Effective piezoelectric coefficients of a clamped thin film

STATEMENT

A piezoelectric film is poled along its normal, axis 3. A rigid, thick substrate holds its in-plane strains at zero and its upper face is free of stress. A field E3 along the normal then produces an in-plane stress T1 = T2 and a thickness strain S3:

T1 = −e31,f E3,  S3 = d33,f E3,

with the effective coefficients

e31,f = d31/(s11 + s12) = e31 − e33 c13/c33,   (1)
d33,f = d33 − 2 d31 s13/(s11 + s12) = e33/c33.   (2)

The same two coefficients govern the direct effect. For prescribed in-plane strains S1 and S2, normal stress T3 and field E3, the electric displacement is

D3 = e31,f (S1 + S2) + d33,f T3 + ε33,f E3,   (3)
ε33,f = ε33T − 2 d31²/(s11 + s12) = ε33S + e33²/c33.   (4)

Here ε33T is the permittivity at constant stress and ε33S the permittivity at constant strain.

CONVENTIONS

Stresses T and strains S carry Voigt indexes 1 to 6, with engineering shear strains. Tension and elongation are positive. Axis 3 points along the polarization. The compliances s and stiffnesses c are taken at constant electric field, so that s11 stands for s11E and c33 for c33E. The coefficients d and e are defined by the linear relations

S = s T + dᵗ E,  D = d T + εT E,   (5)
T = c S − eᵗ E,  D = e S + εS E,   (6)

where the superscript t denotes the transpose.

PREMISES

(a) The response is linear, and the temperature is constant.

(b) The film is treated as a homogeneous medium that is isotropic in its plane, with mirror planes containing the normal. The nonzero piezoelectric coefficients are then d31 = d32, d33 and d15 = d24, and likewise for e. The compliances satisfy s22 = s11 and s23 = s13, and no compliance couples normal stresses to shear strains.

(c) The electrodes are equipotential planes, so E1 = E2 = 0. They have no mechanical effect.

(d) The fields are uniform. The faces carry no shear traction, so T4 = T5 = 0. The in-plane shear strain S6 is zero.

(e) The elastic energy density at zero field, ½ Σ s_pq T_p T_q, is positive for every nonzero stress.

For the clamped actuator, S1 = S2 = 0 and T3 = 0 are added. Equation (3) needs neither addition.

By (b), (c) and (d) all shear stresses and shear strains vanish. Three mechanical equations remain:

S1 = s11 T1 + s12 T2 + s13 T3 + d31 E3,   (7)
S2 = s12 T1 + s11 T2 + s13 T3 + d31 E3,   (8)
S3 = s13 (T1 + T2) + s33 T3 + d33 E3.   (9)

The electrical equation is

D3 = d31 (T1 + T2) + d33 T3 + ε33T E3.   (10)

Premise (e) makes the divisions below legitimate. The stress T1 = T2 = T with T3 = 0 has energy density (s11 + s12)T², hence s11 + s12 > 0. The stress T1 = −T2 = T has energy density (s11 − s12)T², hence s11 − s12 > 0. For T1 = T2 and arbitrary T3 the energy density is

(s11 + s12)T1² + 2 s13 T1 T3 + ½ s33 T3².

Its positivity requires

Δ = (s11 + s12)s33 − 2 s13² > 0.   (11)

PROOF OF THE COMPLIANCE FORMS

Set S1 = S2 = 0 and T3 = 0. Subtracting (8) from (7) gives (s11 − s12)(T1 − T2) = 0, so T1 = T2. Equation (7) becomes

0 = (s11 + s12)T1 + d31 E3,

and therefore

T1 = −[d31/(s11 + s12)] E3.

The definition T1 = −e31,f E3 gives the first form in (1). Inserting this stress into (9) gives

S3 = 2 s13 T1 + d33 E3 = [d33 − 2 d31 s13/(s11 + s12)] E3,

which is the first form in (2). The second term is the Poisson strain caused by the clamping stress.

PROOF OF THE STIFFNESS FORMS

With S1 = S2 = 0, the first and third rows of the stress relation (6) are

T1 = c13 S3 − e31 E3,
T3 = c33 S3 − e33 E3.

The free upper face requires T3 = 0, so S3 = (e33/c33)E3. This is the second form in (2). Substitution into the first row gives

T1 = −(e31 − e33 c13/c33)E3,

which is the second form in (1).

Both calculations describe the same state of the same medium, so the two forms must agree. The agreement can also be shown from the coefficients alone. For T1 = T2 at zero field, (7) and (9) read

S1 = (s11 + s12)T1 + s13 T3,
S3 = 2 s13 T1 + s33 T3.

The determinant of this system is Δ. Solving for the stresses and comparing with T = c S gives

c11 + c12 = s33/Δ,  c13 = −s13/Δ,  c33 = (s11 + s12)/Δ.   (12)

Hence c13/c33 = −s13/(s11 + s12).

Solving the first relation in (5) for T gives T = c S − c dᵗ E. Comparison with (6), and the symmetry of c, give e = d c. In components,

e31 = d31 (c11 + c12) + d33 c13,
e33 = 2 d31 c13 + d33 c33.   (13)

Division of the second line by c33 yields

e33/c33 = d33 + 2 d31 c13/c33 = d33 − 2 d31 s13/(s11 + s12).

In the combination for e31,f the terms with d33 cancel:

e31 − e33 c13/c33 = d31 [c11 + c12 − 2 c13²/c33].

By (12) the bracket equals

s33/Δ − 2 s13²/[Δ(s11 + s12)] = 1/(s11 + s12),

because the numerator over the common denominator is Δ. This completes the proof of (1) and (2).

PROOF FOR THE DIRECT EFFECT

Now let S1, S2, T3 and E3 be prescribed. The sum of (7) and (8) gives

T1 + T2 = [S1 + S2 − 2 s13 T3 − 2 d31 E3]/(s11 + s12).   (14)

Inserting (14) into (10) and collecting terms gives

D3 = [d31/(s11 + s12)](S1 + S2) + [d33 − 2 d31 s13/(s11 + s12)]T3 + [ε33T − 2 d31²/(s11 + s12)]E3.

The first two brackets are e31,f and d33,f. The third is the first form of ε33,f in (4).

For the second form, insert T = c S − eᵗ E into D = d T + εT E. This gives εS = εT − d eᵗ, or

ε33T = ε33S + 2 d31 e31 + d33 e33.

Since ε33,f = ε33T − 2 d31 e31,f, it follows that

ε33,f = ε33S + 2 d31 (e31 − e31,f) + d33 e33
= ε33S + e33 (d33 + 2 d31 c13/c33)
= ε33S + e33²/c33.

This proves (3) and (4).

CONSEQUENCES FOR SIGNS AND MAGNITUDES

From (2), d33,f is smaller than d33 when d31 and s13 have the same sign. Under a positive field, a film with d31 < 0 would contract in its plane if it were free. The clamp prevents this by tension, and with s13 < 0 the tension thins the film.

From (1), e31,f − e31 = −e33 c13/c33. If e31 < 0, e33 > 0 and c13 > 0, the effective coefficient is negative and larger in magnitude than e31. The free surface lets the film thicken, and this adds to the in-plane tension.

Because s11 + s12 and c33 are positive, (4) gives ε33S ≤ ε33,f ≤ ε33T.

HOW A THICK SUBSTRATE PRODUCES THE CLAMP

The condition S1 = S2 = 0 can be obtained as a limit. Let a film of thickness t lie on a substrate of thickness h. The stack is free of external forces and bends with small deflection. Its faces carry no normal stress, the layers are perfectly bonded, and the region considered is far from the edges. The field is uniform in the film. Measure z upward from the interface and take the plate strain

S1 = S2 = a + k z.

Let Mf = 1/(s11 + s12) be the biaxial modulus of the film, Ms that of the substrate, and S0 = d31 E3 the free in-plane strain. Equation (7) gives the film stress Mf(a + k z − S0). The substrate stress is Ms(a + k z).

Write r = t/h, m = Mf/Ms and K = k h. Integrating the stress from z = −h to z = t and setting the resultant force to zero gives

(1 + m r)a − ½(1 − m r²)K = m r S0.

Setting the resultant moment about the interface to zero gives

−½(1 − m r²)a + ⅓(1 + m r³)K = ½ m r² S0.

The determinant of these two equations is Q/12, where

Q = 1 + 4 m r + 6 m r² + 4 m r³ + m² r⁴.

Their solution is

a = m r(4 + 3 r + m r³)S0/Q,
K = 6 m r(1 + r)S0/Q.   (15)

The mean film strain is a + ½K r. With Mf S0 = e31,f E3, the mean film stress becomes

⟨T1⟩ = −e31,f E3 B,  B = (1 + m r³)/Q.   (16)

For a thick substrate, r → 0 at fixed m. For a rigid one, m → 0 at fixed r. In both limits a and K tend to zero and B tends to 1, which recovers the clamped film. Averaging (9) over the film thickness gives

⟨S3⟩ = (d33 − 2 s13 e31,f B)E3,   (17)

which reduces to (2) when B = 1.

NUMERICAL ILLUSTRATION

Consider a model of a (001)-textured PZT 52/48 film on a platinized (001) silicon wafer. The film is 1000 nm thick, the wafer is 0.5 mm thick, and the voltage is 10 V, with the field along the polarization. The platinum is treated as an electrode without mechanical effect, and any other layer between film and silicon is omitted.

The film coefficients are assumed model parameters:

s11 = 0.014 GPa⁻¹
s12 = −0.004 GPa⁻¹
s13 = −0.006 GPa⁻¹
s33 = 0.017 GPa⁻¹
d31 = −0.1 nm/V
d33 = 0.22 nm/V

The results below are therefore those of the model film.

1. Effective coefficients. The compliance forms give e31,f = −10 C/m² and d33,f = 0.100 nm/V.

2. Check by the stiffness forms. Equation (12) gives c13 = 61.2 GPa and c33 = 102 GPa. Equation (13) gives e31 = −3.88 C/m² and e33 = 10.2 C/m². Inserted into the second forms of (1) and (2), these reproduce the values of step 1.

3. Clamped response. The field is E3 = 1.00 × 10⁷ V/m. The in-plane stress is T1 = −e31,f E3 = 0.100 GPa, a tension. The thickness change is t S3 = d33,f E3 t = 1 nm. The same film without any mechanical constraint would thicken by d33 E3 t = 2.20 nm. The clamped thickness response is thus 45.5 percent of the free one.

4. Effect of the finite wafer. For a (001) plate of cubic silicon under equal in-plane strains S, the free faces require 2 C12 S + C11 S3 = 0. The in-plane stress (C11 + C12)S + C12 S3 then gives

Ms = C11 + C12 − 2 C12²/C11.

The compiled values C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018) yield Ms = 180 GPa. With m = 0.555 and r = 0.00200, equation (16) lowers the mean film stress by 0.443 percent from its clamped value. Equation (17) gives ⟨S3⟩/E3 = 0.1005 nm/V, compared with d33,f = 0.1000 nm/V for the ideal clamp.

The substrate thickness h is varied in the plot of ⟨S3⟩/E3 from (17), with the film thickness held at 1000 nm and the coefficients of the model film and of silicon unchanged. Where the silicon is only as thick as the film, the response is 0.199 nm/V, close to that of the free film. As h grows, it falls towards the clamped value d33,f.

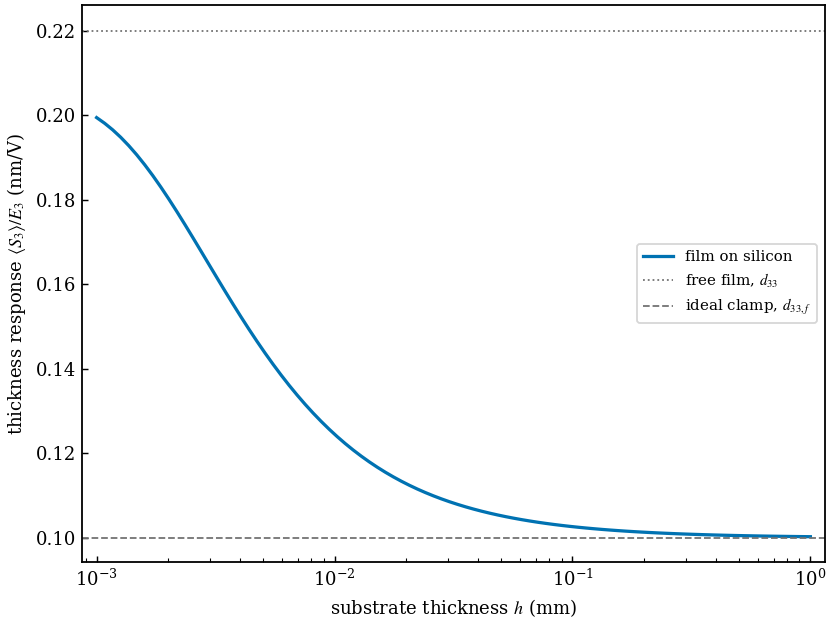

